Groove depth from a scanned Gaussian ablation laser

A pulsed laser beam moves in a straight line over a wafer, and each femtosecond pulse removes a shallow crater. The overlapping craters add up to a groove. This tutorial derives the groove depth from the crater of a single pulse in two ways: by summing pulses at a fixed point, and by balancing the removed volume. The numerical example is a model compound-semiconductor wafer with assumed ablation parameters, so its depths belong to the model.

1. Conventions and result

The scan runs along x, y is the lateral distance from the scan line, and depth z is counted positive into the wafer. The pulses arrive at rate f while the beam moves at speed v, so neighbouring pulse centres are a distance p = v/f apart.

The fluence F is the pulse energy per unit area of the horizontal plane. For a circular Gaussian beam centred at the origin,

F(x, y) = F0 exp[−2(x² + y²)/w²].

Here F0 is the peak fluence, and w is the radius at which the fluence has fallen to 1/e² of its peak.

A pulse removes the depth δ ln(F/Fth) where F exceeds the threshold Fth, and nothing elsewhere. The length δ sets the depth per unit of the natural logarithm. Define

L = ln(F0/Fth), with L > 0,
Λ(y) = L − 2y²/w².

Λ(y) is the largest value of ln(F/Fth) that a point at offset y receives during the scan. The result to be derived is

z(y) = (2√2/3) (δ f w/v) Λ(y)^(3/2) where Λ(y) > 0,

and z(y) = 0 elsewhere. On the scan line Λ = L, which gives the central depth

z0 = (2√2/3) (δ f w/v) [ln(F0/Fth)]^(3/2).

This is the depth after one pass.

2. First derivation: add the pulses at one point

Step 1. Write the contribution of one pulse.

Take a point at offset y with Λ > 0. A pulse whose centre lies a distance x away along the scan removes at this point

g(x) = δ (Λ − 2x²/w²) for |x| < b, and g(x) = 0 otherwise.

The limit b is where the bracket vanishes:

b = w √(Λ/2).

The point is therefore ablated by pulses centred within a stretch of length 2b. Within that stretch the contribution is a parabola with its maximum δΛ at x = 0.

Step 2. Turn the sum into an integral.

The pulse centres lie at positions x_k with spacing p. The depth at the point is the sum Σ g(x_k). When p is small compared with b, each pulse represents a strip of width p, and

z = Σ g(x_k) → (1/p) ∫ g(x) dx = (f/v) ∫ g(x) dx.

Step 3. Bound the error of that replacement.

The function g rises up to x = 0 and falls after it. Let x_m and x_(m+1) be the two neighbouring pulse centres with x_m ≤ 0 < x_(m+1).

On each interval to the left of x_m, the integral of g lies between p times its left-hand value and p times its right-hand value. Adding these intervals gives

p Σ(k ≤ m−1) g(x_k) ≤ ∫(−∞ to x_m) g dx ≤ p Σ(k ≤ m) g(x_k).

The mirror image holds to the right of x_(m+1):

p Σ(k ≥ m+2) g(x_k) ≤ ∫(x_(m+1) to ∞) g dx ≤ p Σ(k ≥ m+1) g(x_k).

The integral over the middle interval is at least p times the smaller of g(x_m) and g(x_(m+1)), and at most p δΛ. Combining the three parts and dividing by p gives

|Σ g(x_k) − (1/p) ∫ g dx| ≤ δΛ.

The pulse sum and the integral thus differ by at most the depth that one centred pulse removes at this offset. This holds wherever the pulse centres fall relative to the point.

Step 4. Evaluate the integral.

∫(−b to b) δ (Λ − 2x²/w²) dx = δ [2bΛ − 4b³/(3w²)].

Since b² = w²Λ/2, the second term is 4b³/(3w²) = 2bΛ/3. The integral is therefore

(4/3) δ b Λ = (4/3) δ w Λ^(3/2)/√2 = (2√2/3) δ w Λ^(3/2).

Multiplying by f/v gives

z(y) = (2√2/3) (δ f w/v) Λ(y)^(3/2).

The exponent 3/2 has two sources. The crater depth contributes one power of Λ, and the length of the ablating stretch contributes half a power.

Step 5. State what dense overlap means.

The depth can also be written z = (4/3) δΛ b/p. Dividing the bound of Step 3 by this depth gives a relative error of at most 3p/(4b). The replacement by an integral therefore becomes accurate as p/b → 0. Near the groove edge b goes to zero, so at fixed p this relative bound grows without limit there, while the absolute bound δΛ goes to zero.

3. Second derivation: balance the volume and solve for the profile

This route does not integrate the crater profile along the scan. It starts from the volume of one crater and finds the groove profile that accounts for this volume at every peak fluence.

Step 1. Find the volume of one crater.

At depth t below the surface, the crater covers the points where δ(L − 2r²/w²) > t, with r² = x² + y². This is a disc of area

π r² = (π w²/2)(L − t/δ).

Stacking the discs from t = 0 to the crater bottom at t = δL gives

V(L) = ∫(0 to δL) (π w²/2)(L − t/δ) dt = π δ w² L²/4.

Step 2. Reduce the profile to one unknown function.

The Gaussian factorises:

F(x, y) = [F0 exp(−2y²/w²)] exp(−2x²/w²).

A line at offset y thus receives the same pulse train as the centre line of a beam with peak fluence F0 exp(−2y²/w²). Let G(Λ) be the depth on a line whose largest logarithm is Λ, averaged along x over one pulse spacing. With δ, w, f and v held fixed,

z(y) = G(L − 2y²/w²), and G(Λ) = 0 for Λ ≤ 0.

Step 3. Balance the volume.

Each unit length of groove receives f/v pulses, and each pulse removes V(L). The averaged cross-section of the groove must therefore satisfy

∫ G(L − 2y²/w²) dy = (f/v) π δ w² L²/4.

This holds for every L > 0, because the peak fluence can be chosen freely. It is thus an equation for the whole function G.

Step 4. Change the variable from y to Λ.

On the side y > 0, y = w √((L − Λ)/2), so

|dy| = w dΛ / [2√2 √(L − Λ)].

Both sides of the groove contribute equally. With K = δ f w/v, the balance becomes

∫(0 to L) G(Λ)/√(L − Λ) dΛ = (π√2/4) K L².

This is an Abel integral equation. Its left side is the convolution of G with the function 1/√Λ.

Step 5. Solve it with the Laplace transform.

Let q > 0 be the transform variable and Ĝ(q) = ∫(0 to ∞) G(Λ) exp(−qΛ) dΛ. This integral converges. Since G ≥ 0 and 1/√(L − Λ) ≥ 1/√L, the balance limits ∫(0 to L) G dΛ to a constant times L^(5/2).

The transform of a convolution is the product of the transforms. The transform of 1/√Λ is √(π/q), and that of L² is 2/q³. Hence

Ĝ(q) √(π/q) = (π√2/2) K/q³,
Ĝ(q) = (√(2π)/2) K q^(−5/2).

The transform of Λ^(3/2) is Γ(5/2) q^(−5/2), with Γ(5/2) = 3√π/4. A continuous function is fixed by its Laplace transform, so

G(Λ) = K (√(2π)/2) · 4/(3√π) · Λ^(3/2) = (2√2/3) K Λ^(3/2).

Setting Λ = L − 2y²/w² gives the same groove profile as the first derivation.

4. Shape of the groove

The groove ends where Λ(y) = 0, at y = ±a with

a = w √(L/2).

The full width at the surface is 2a = w √(2L). It depends on the beam radius and on F0/Fth, but not on δ, f or v. In terms of a, the profile is

z(y) = z0 (1 − y²/a²)^(3/2).

Half the central depth is reached where 1 − y²/a² = 2^(−2/3). The width at half depth is therefore 2a √(1 − 2^(−2/3)).

The magnitude of the wall slope is (3z0/a)(|y|/a) √(1 − y²/a²). It is largest at |y| = a/√2, where it equals 3z0/(2a).

5. Worked example

The process settings are a beam radius w = 10 µm, a peak fluence F0 = 1.6 J/cm², a pulse rate f = 2 × 10⁵ s⁻¹ and a scan speed v = 0.4 m/s. For the model wafer, assume δ = 30 nm and Fth = 0.2 J/cm².

Pulse spacing: p = v/f = 2 µm.
Logarithm: L = ln(F0/Fth) = 2.08.
Groove half-width: a = w √(L/2) = 10.2 µm.
Depth of one pulse at its centre: δL = 62.4 nm.
Central groove depth: z0 = 424 nm.
Width at half depth: 12.4 µm.
Largest wall slope: 3z0/(2a) = 0.0624.

The ablating stretch on the centre line holds on average 2a/p = 10.2 pulses. The relative error bound 3p/(4a) is 0.147. A direct sum shows the actual difference for one placement of the pulses, with one pulse centred at x = 0 on the observed cross-section:

Offset 0: formula 424 nm, pulse sum 422 nm.
Offset 5 µm: formula 281 nm, pulse sum 282 nm.
Offset 8 µm: formula 101 nm, pulse sum 101 nm.

The groove and the crater of a single pulse end at the same offsets, y = ±10.2 µm, but the groove runs out smoothly into the surface while the crater meets it at an angle. The curves show the height −z relative to the original surface across the scan line, for w = 10 µm, F0 = 1.6 J/cm², Fth = 0.2 J/cm², δ = 30 nm, f = 2 × 10⁵ s⁻¹ and v = 0.4 m/s, with the single pulse centred on the observed cross-section. The points are the three pulse sums listed above, and they lie close to the groove formula.

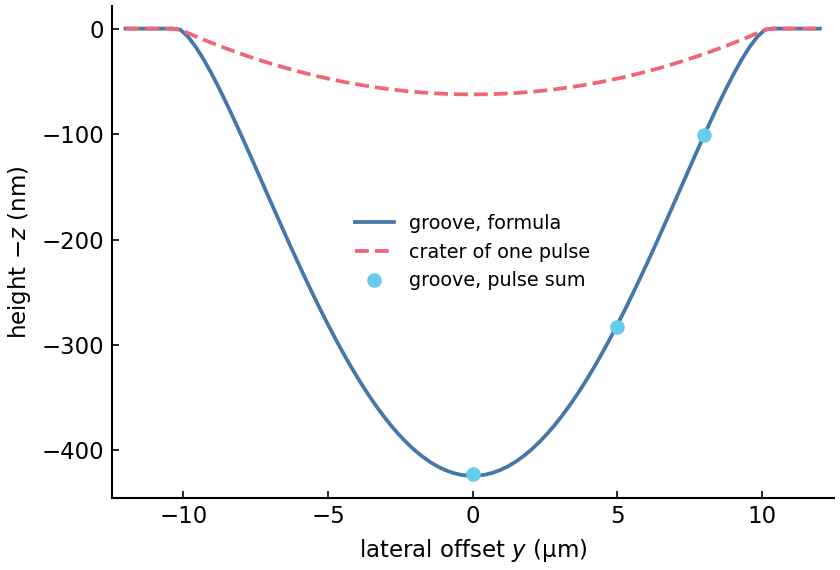

To set the speed for a wanted central depth, solve the result for v:

v = (2√2/3) (δ f w/z0) L^(3/2).

For a depth of 1 µm in one pass, with the other settings unchanged, the model gives v = 0.170 m/s and a pulse spacing of 0.848 µm.

6. Choosing fluence and spot size

Sensitivity to fluence. At fixed w, f and v, the central depth varies as L^(3/2), and L rises by dF0/F0 when F0 rises by dF0. Hence

dz0/z0 = [3/(2L)] dF0/F0.

In the example the factor 3/(2L) is 0.721. The factor grows as F0 approaches the threshold, because L then goes to zero.

Best spot size at fixed pulse energy. Integrating the Gaussian over the plane gives the pulse energy E = π w² F0/2, so F0 = 2E/(π w²). With E, f and v fixed, L changes with the spot size as dL/dw = −2/w. The central depth is proportional to w L^(3/2), and therefore

d(ln z0)/d(ln w) = 1 − 3/L.

As w grows, L falls. The depth rises while L > 3 and falls once L < 3, so it is greatest at L = 3, where F0 = e³ Fth. The corresponding radius is

w_best = w exp[(L − 3)/2].

For the pulse energy of the example this is 6.31 µm, and the central depth becomes 464 nm.

Best fluence at fixed average power. The average power is P = E f. With P, w and v fixed, the pulse rate is proportional to 1/F0, and thus to exp(−L). The central depth is then proportional to L^(3/2) exp(−L), and

d(ln z0)/dL = 3/(2L) − 1.

The depth is greatest at L = 3/2, where F0 = e^(3/2) Fth. The two optima differ because the first holds the energy of each pulse fixed, while the second divides a fixed power among more or fewer pulses.

7. What each route assumes

Both routes use these premises:

• The beam is a circular Gaussian, and w stays the same over the depth of the groove.
• Each pulse removes δ ln(F/Fth) above threshold, with F taken on the horizontal plane. The slope of the groove does not alter this depth.
• δ and Fth are the same for every pulse. Earlier pulses do not change them through heating, surface damage or debris.
• Depths from successive pulses add.
• The scan is straight, f and v are constant, and the scan extends beyond the observed point by at least b on both sides.

The first route also assumes p much smaller than b when it gives the local depth by the integral. For any spacing, its bound limits the difference from the pulse sum to δΛ.

The second route also uses the factorisation of the Gaussian and a volume balance that holds at every peak fluence. It needs G to be continuous. This follows from the shared premises, because the crater depth varies continuously with L and a finite number of pulses reaches each point. The second route does not require p to be small, since its depth is an average along x over one pulse spacing. Dense overlap is needed when this average is to stand for the depth at each individual point.